Dear colleague,

An atom bound into a harmonic chain loses energy by radiating sound, and the force with which the chain reacts depends on the atom's past velocity. I derive this memory friction for you below, together with the noise that accompanies it, and then put in numbers for a gold atom in a copper chain.

**Premises**

The system is Rubin's model, defined by three premises.

1. Atoms move along one line. The atom at site $0$ has mass $M$, displacement $q$ and momentum $P$, and may feel an external potential $V(q)$. All other atoms have mass $m$.
2. Nearest neighbours are joined by harmonic springs of constant $k$, including the two springs that hold $M$.
3. On each side, labelled $\sigma=\pm$, there are $N$ movable atoms followed by a fixed wall. The infinite chain is the limit $N\to\infty$ taken at fixed time.

With displacements $u_{\sigma,n}$, momenta $p_{\sigma,n}$ and the boundary values $u_{\sigma,0}=q$ and $u_{\sigma,N+1}=0$, the Hamiltonian is

$$H=\frac{P^2}{2M}+V(q)+\sum_{\sigma=\pm}\left[\sum_{n=1}^{N}\frac{p_{\sigma,n}^2}{2m}+\frac k2\sum_{n=0}^{N}(u_{\sigma,n+1}-u_{\sigma,n})^2\right].\tag{1}$$

You may read the equations of motion below as classical equations or as Heisenberg equations for operators, since the steps are the same.

**The chain as a bath of oscillators**

The two springs next to $M$ contribute

$$\frac k2\sum_\sigma(u_{\sigma,1}-q)^2=kq^2-kq\sum_\sigma u_{\sigma,1}+\frac k2\sum_\sigma u_{\sigma,1}^2 .$$

The last term, together with the remaining springs, describes two half-chains clamped at both ends. In a clamped half-chain $m\ddot u_n=k(u_{n+1}-2u_n+u_{n-1})$. The pattern $u_n\propto\sin n\theta$ vanishes at $n=0$ and turns the right side into $-2k(1-\cos\theta)u_n=-4k\sin^2(\theta/2)\,u_n$. It vanishes at the wall if $(N+1)\theta$ is a multiple of $\pi$. The modes are therefore

$$\theta_j=\frac{\pi j}{N+1},\qquad \omega_j=\omega_L\sin\frac{\theta_j}{2},\qquad \omega_L=2\sqrt{\frac km},\qquad j=1,\dots,N,\tag{2}$$

and $\omega_L$ is the upper edge of the band. I introduce mode coordinates by

$$u_{\sigma,n}=\sqrt{\frac{2}{N+1}}\sum_{j=1}^N\sin(n\theta_j)\,x_{\sigma j}.$$

This transformation is orthogonal, so applying it to the momenta as well preserves the kinetic energy and the commutators. Write $\alpha=(\sigma,j)$ for the $2N$ modes. Setting $n=1$ shows that the coupling is $-q\sum_\alpha c_\alpha x_\alpha$, with

$$c_\alpha=k\sqrt{\frac2{N+1}}\,\sin\theta_j,\qquad \frac{c_\alpha^2}{m\omega_\alpha^2}=\frac{2k}{N+1}\cos^2\frac{\theta_j}{2}.\tag{3}$$

The second form uses $\sin\theta=2\sin(\theta/2)\cos(\theta/2)$ and $m\omega_L^2=4k$.

The values $\cos\theta_j$ cancel in pairs under $j\to N+1-j$, so $\sum_j\cos^2(\theta_j/2)=N/2$. The two sides together give $\sum_\alpha c_\alpha^2/(m\omega_\alpha^2)=2kN/(N+1)$. Completing the square in each $x_\alpha$ therefore takes $kq^2N/(N+1)$ out of the term $kq^2$ and leaves

$$H=\frac{P^2}{2M}+V(q)+\frac{kq^2}{N+1}+\sum_\alpha\left[\frac{p_\alpha^2}{2m}+\frac{m\omega_\alpha^2}{2}\,y_\alpha^2\right],\qquad y_\alpha=x_\alpha-\frac{c_\alpha q}{m\omega_\alpha^2}.\tag{4}$$

The term $kq^2/(N+1)$ is the energy of two strings of $N+1$ springs in series between $M$ and the walls. It vanishes as $N\to\infty$, so the infinite chain exerts no static restoring force.

**Eliminating the bath**

Equation (4) gives the equations of motion

$$M\ddot q+V'(q)+\frac{2kq}{N+1}=\sum_\alpha c_\alpha y_\alpha,\qquad \dot y_\alpha=\frac{p_\alpha}{m}-\frac{c_\alpha\dot q}{m\omega_\alpha^2},\qquad \dot p_\alpha=-m\omega_\alpha^2y_\alpha .$$

The last two describe an oscillator driven by the velocity $\dot q$. As you can verify by differentiating, their solution is

$$y_\alpha(t)=y_\alpha(0)\cos\omega_\alpha t+\frac{p_\alpha(0)}{m\omega_\alpha}\sin\omega_\alpha t-\frac{c_\alpha}{m\omega_\alpha^2}\int_0^t\cos\omega_\alpha(t-t')\,\dot q(t')\,dt' .$$

Inserting this into the first equation and letting $N\to\infty$ yields the generalized Langevin equation

$$M\ddot q+M\int_0^t\gamma(t-t')\,\dot q(t')\,dt'+V'(q)=\xi(t)-M\gamma(t)\,q(0),\tag{5}$$

in which

$$M\gamma(t)=\sum_\alpha\frac{c_\alpha^2}{m\omega_\alpha^2}\cos\omega_\alpha t,\qquad \xi(t)=\sum_\alpha c_\alpha\left[x_\alpha(0)\cos\omega_\alpha t+\frac{p_\alpha(0)}{m\omega_\alpha}\sin\omega_\alpha t\right].\tag{6}$$

Equation (5) fixes my convention: the kernel $\gamma(t)$ has the dimension of an inverse time squared. The force $\xi$ is the one the chain would exert on an atom held at $q=0$. The term in $q(0)$ comes from the difference between $y_\alpha(0)$ and $x_\alpha(0)$.

**The memory kernel**

The angles $\theta_j$ are spaced by $\pi/(N+1)$ and there are two sides, so $\sum_\alpha$ becomes $\frac{2(N+1)}{\pi}\int_0^\pi d\theta$. With (3),

$$M\gamma(t)=\frac{4k}{\pi}\int_0^\pi\cos^2\frac\theta2\,\cos\!\left(\omega_Lt\sin\frac\theta2\right)d\theta=\frac{8k}{\pi}\int_0^1\sqrt{1-x^2}\,\cos(\omega_Lt\,x)\,dx,\tag{7}$$

where $x=\sin(\theta/2)$ and $d\theta=2\,dx/\sqrt{1-x^2}$. The power series of the cosine converges uniformly on this interval and may be integrated term by term. Euler's beta integral supplies the moments,

$$\int_0^1x^{2l}\sqrt{1-x^2}\,dx=\frac{\pi\,(2l)!}{2^{2l+2}\,l!\,(l+1)!},$$

and hence

$$\int_0^1\sqrt{1-x^2}\,\cos zx\,dx=\frac\pi4\sum_{l=0}^\infty\frac{(-1)^l(z/2)^{2l}}{l!\,(l+1)!}=\frac{\pi J_1(z)}{2z},$$

by the defining series of the Bessel function $J_1$. Putting $z=\omega_Lt$ and $4k=m\omega_L^2$ in (7) gives the result

$$\boxed{\gamma(t)=\frac mM\,\omega_L\,\frac{J_1(\omega_Lt)}{t}}\tag{8}$$

No step has restricted the mass ratio, and the product $M\gamma(t)$ is a property of the chain that does not contain $M$. Since $J_1(z)/z\to1/2$ as $z\to0$, we have $M\gamma(0)=2k$: a sudden displacement meets the two adjacent springs before the neighbours have moved. At long times the asymptotic form $J_1(z)\sim\sqrt{2/(\pi z)}\,\cos(z-3\pi/4)$ shows that the kernel oscillates at the band-edge frequency under an envelope proportional to $t^{-3/2}$.

**Spectral density and zero-frequency friction**

For $\omega>0$ I define the spectral density, written $J$ without an index, by

$$J(\omega)=\frac\pi2\sum_\alpha\frac{c_\alpha^2}{m\omega_\alpha}\,\delta(\omega-\omega_\alpha),\qquad\text{so that}\qquad M\gamma(t)=\frac2\pi\int_0^\infty\frac{J(\omega)}{\omega}\cos\omega t\,d\omega .\tag{9}$$

In the continuum limit the delta function selects the angle with $\omega=\omega_L\sin(\theta/2)$ and divides by $d\omega/d\theta=(\omega_L/2)\cos(\theta/2)$. This gives $J=(4k\omega/\omega_L)\cos(\theta/2)$, that is,

$$\boxed{J(\omega)=m\omega\sqrt{\omega_L^2-\omega^2}\quad(\omega<\omega_L),\qquad J(\omega)=0\quad(\omega\ge\omega_L)}\tag{10}$$

The bath is Ohmic, meaning that $J$ is linear in $\omega$ as $\omega\to0$.

Next take the Laplace transform $\hat\gamma(s)=\int_0^\infty e^{-st}\gamma(t)\,dt$ for $s>0$. In (9) it replaces $\cos\omega t$ by $s/(s^2+\omega^2)$. With $\omega=\omega_L\sin\chi$,

$$M\hat\gamma(s)=\frac{2ms}{\pi}\int_0^{\pi/2}\left[\frac{s^2+\omega_L^2}{s^2+\omega_L^2\sin^2\chi}-1\right]d\chi=m\left(\sqrt{s^2+\omega_L^2}-s\right),\tag{11}$$

where I used $\int_0^{\pi/2}d\chi/(s^2+\omega_L^2\sin^2\chi)=\pi/\big(2s\sqrt{s^2+\omega_L^2}\big)$. The $t^{-3/2}$ envelope makes $\gamma(t)$ absolutely integrable, so the limit $s\to0$ gives its time integral $\gamma_0=\int_0^\infty\gamma(t)\,dt$:

$$\boxed{M\gamma_0=m\omega_L=2\sqrt{km}}\tag{12}$$

You can recover this value from the radiated sound. By (2), a long wave has $\omega=\theta\sqrt{k/m}$ and takes the time $\sqrt{m/k}$ to pass from one site to the next. An outgoing wave is thus $u_n(t)=q(t-n\sqrt{m/k})$. To first order in the delay, the adjacent spring pulls on $M$ with the force $k(u_1-q)=-\sqrt{km}\,\dot q$, and the two sides add up to (12).

**Noise and influence functional**

For the quantum statistics I add a fourth premise: at $t=0$ the density matrix is a product of a state of $M$ and the thermal state of the clamped half-chains at temperature $T$. The force $\xi$ is then Gaussian with zero mean. Each mode has $\langle x_\alpha^2\rangle=(\hbar/2m\omega_\alpha)\coth(\hbar\omega_\alpha/2k_BT)$, $\langle p_\alpha^2\rangle=m^2\omega_\alpha^2\langle x_\alpha^2\rangle$ and $\langle x_\alpha p_\alpha\rangle=-\langle p_\alpha x_\alpha\rangle=i\hbar/2$. Equations (6) and (9) then give $\langle\xi(t)\xi(0)\rangle=\hbar L(t)$, with

$$L(t)=\frac1\pi\int_0^{\omega_L}J(\omega)\left[\coth\frac{\hbar\omega}{2k_BT}\cos\omega t-i\sin\omega t\right]d\omega .\tag{13}$$

Comparison with the time derivative of (9) shows that $\operatorname{Im}L=M\dot\gamma/2$.

The reduced density matrix of $M$ evolves by a double path integral over $q(t)$ and $q'(t)$ with weight $e^{i(S[q]-S[q'])/\hbar}\,\mathcal F$, where $S=\int(M\dot q^2/2-V)\,dt$. For linear coupling to thermal oscillators and a product initial state, the Feynman–Vernon formula gives the influence functional $\mathcal F$ as

$$\hbar\ln\mathcal F=-\int_0^t\!dt_1\!\int_0^{t_1}\!dt_2\,\Delta(t_1)\big[L(t_1-t_2)\,q(t_2)-L^*(t_1-t_2)\,q'(t_2)\big]-ik\int_0^t\!dt_1\,(q^2-q'^2).$$

Here $\Delta=q-q'$, and the last term is the phase due to the energy $kq^2$. With $r=(q+q')/2$, the square bracket equals $\Delta\operatorname{Re}L+iM\dot\gamma\,r$, and $q^2-q'^2=2r\Delta$. Integration by parts gives

$$\int_0^{t_1}\dot\gamma(t_1-t_2)\,r(t_2)\,dt_2=-\gamma(0)\,r(t_1)+\gamma(t_1)\,r(0)+\int_0^{t_1}\gamma(t_1-t_2)\,\dot r(t_2)\,dt_2 .$$

Because $M\gamma(0)=2k$, the first term on the right cancels the phase due to $kq^2$, and

$$\begin{aligned}\hbar\ln\mathcal F=&-iM\int_0^t\!dt_1\,\Delta(t_1)\left[\gamma(t_1)\,r(0)+\int_0^{t_1}\!\gamma(t_1-t_2)\,\dot r(t_2)\,dt_2\right]\\&-\int_0^t\!dt_1\!\int_0^{t_1}\!dt_2\,\Delta(t_1)\operatorname{Re}L(t_1-t_2)\,\Delta(t_2).\end{aligned}\tag{14}$$

The phase contains the same friction and initial-position terms as (5). The real part reduces the weight of pairs of paths that separate, and its kernel is the symmetrized force correlation divided by $\hbar$. For $k_BT\gg\hbar\omega_L$ the hyperbolic cotangent in (13) tends to $2k_BT/\hbar\omega$, so $\hbar\operatorname{Re}L(t)\to k_BT\,M\gamma(t)$ and $\langle\xi^2\rangle\to2k\,k_BT$.

**What you would see after a kick**

Set $V=0$, take $M>m$, and give the atom an impulse $P_0$ at $t=0$. Equation (5) is now linear, so the change in velocity, $(P_0/M)\,\phi(t)$, is independent of temperature. It obeys $\dot\phi+\int_0^t\gamma(t-t')\phi(t')\,dt'=0$ with $\phi(0)=1$. By (11),

$$\hat\phi(s)=\frac1{s+\hat\gamma(s)}=\frac{M}{(M-m)s+m\sqrt{s^2+\omega_L^2}} .\tag{15}$$

Continue this to complex $s$ with a cut from $-i\omega_L$ to $i\omega_L$. Off the cut the denominator is $s\big[M-m+m\sqrt{1+\omega_L^2/s^2}\big]$, and the root has a positive real part. There is thus no pole, and the heavy atom has no undamped local vibration.

The inversion contour can then be drawn tight around the cut. The root changes sign across the cut, so the jump of $\hat\phi$ is $2\operatorname{Re}\hat\phi(0^++i\omega)$. With $R=M/m$ and $x=\omega/\omega_L$,

$$\phi(t)=\frac{2R}{\pi}\int_0^1\frac{\sqrt{1-x^2}\,\cos(\omega_Lt\,x)}{1+R(R-2)\,x^2}\,dx .\tag{16}$$

The equation for $\phi$ gives $\dot\phi(0)=0$ and $\ddot\phi(0)=-\gamma(0)$, so the velocity starts as $1-kt^2/M$.

Friction without memory follows as a limit. Equation (12) gives $\gamma_0/\omega_L=m/M$. If $m/M\to0$ at fixed $s/\gamma_0$, then (15) tends to $1/(s+\gamma_0)$, which is the transform of $e^{-\gamma_0t}$.

**A gold atom in a copper chain along [110]**

I model a [110] row of face-centred cubic copper as an isolated chain with $m=$ 63.546 amu and replace one atom by gold, $M=$ 196.97 amu. I assume a cube edge $a=$ 0.36 nm and, following the second premise, equal Au–Cu and Cu–Cu springs. The numbers below belong to this model.

I choose $k$ so that the chain stores the same energy per atom as the crystal under a uniaxial strain $e$ along [110] with no lateral strain. The strain tensor then has $e_{xx}=e_{yy}=e_{xy}=e/2$, and the energy density is $C_Le^2/2$ with $C_L=(C_{11}+C_{12}+2C_{44})/2$. The spacing along the row is $d=a/\sqrt2$ and the volume per atom is $a^3/4$. Equating $k(ed)^2/2$ to $C_Le^2a^3/8$ gives $k=C_La/2$.

The compiled room-temperature values for copper (Blaschke) are $C_{11}=$ 168.3 GPa, $C_{12}=$ 121.2 GPa and $C_{44}=$ 75.7 GPa. They give $C_L=$ 220 GPa and $k=$ 39.7 N/m. The band edge lies at $\omega_L/2\pi=$ 6.17 THz, or $\hbar\omega_L=$ 25.5 meV.

The zero-frequency friction (12) is $M\gamma_0=$ 4.09 × 10⁻¹² kg/s, which corresponds to a damping time $1/\gamma_0=$ 79.9 fs. At $T=$ 300 K, equation (13) gives a root-mean-square force of 0.579 nN, and its variance is 1.02 times the classical value $2k\,k_BT$.

With $R=$ 3.10, equations (8) and (16) give the following kernel and velocity response, set beside the memoryless decay.

| $t$ (fs) | $\gamma(t)/\gamma(0)$ | $\phi(t)$ | $e^{-\gamma_0t}$ |
|---|---|---|---|
| 25 | 0.887 | 0.927 | 0.731 |
| 50 | 0.598 | 0.733 | 0.535 |
| 125 | -0.127 | 0.113 | 0.209 |
| 200 | 0.050 | 0.039 | 0.082 |

The kernel first changes sign at the first positive zero of $J_1$, $\omega_Lt=$ 3.83, which is $t=$ 98.8 fs. This memory time is longer than the damping time, so the gold atom of the model slows down while the chain still remembers the kick. After 50 fs you would find it with 73 per cent of the velocity you gave it, where friction without memory would leave 53 per cent.

The time $t$ since the kick runs along the horizontal axis of the figure, where I plot $\phi(t)$, the memoryless decay $e^{-\gamma_0t}$ and the kernel $\gamma(t)/\gamma(0)$ for $R=$ 3.10 and $\omega_L/2\pi=$ 6.17 THz. You can see that the velocity starts with zero slope and at first stays above the exponential, but has fallen below it by 125 fs. The kernel stays positive beyond the damping time $1/\gamma_0$ and then oscillates about zero with decreasing amplitude.

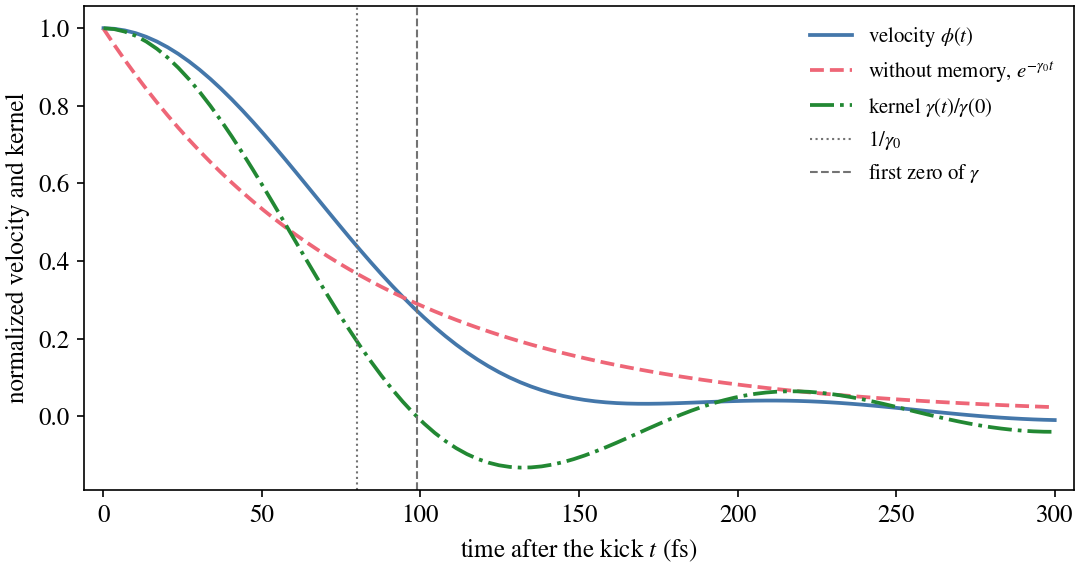

Yours,
A theorist colleague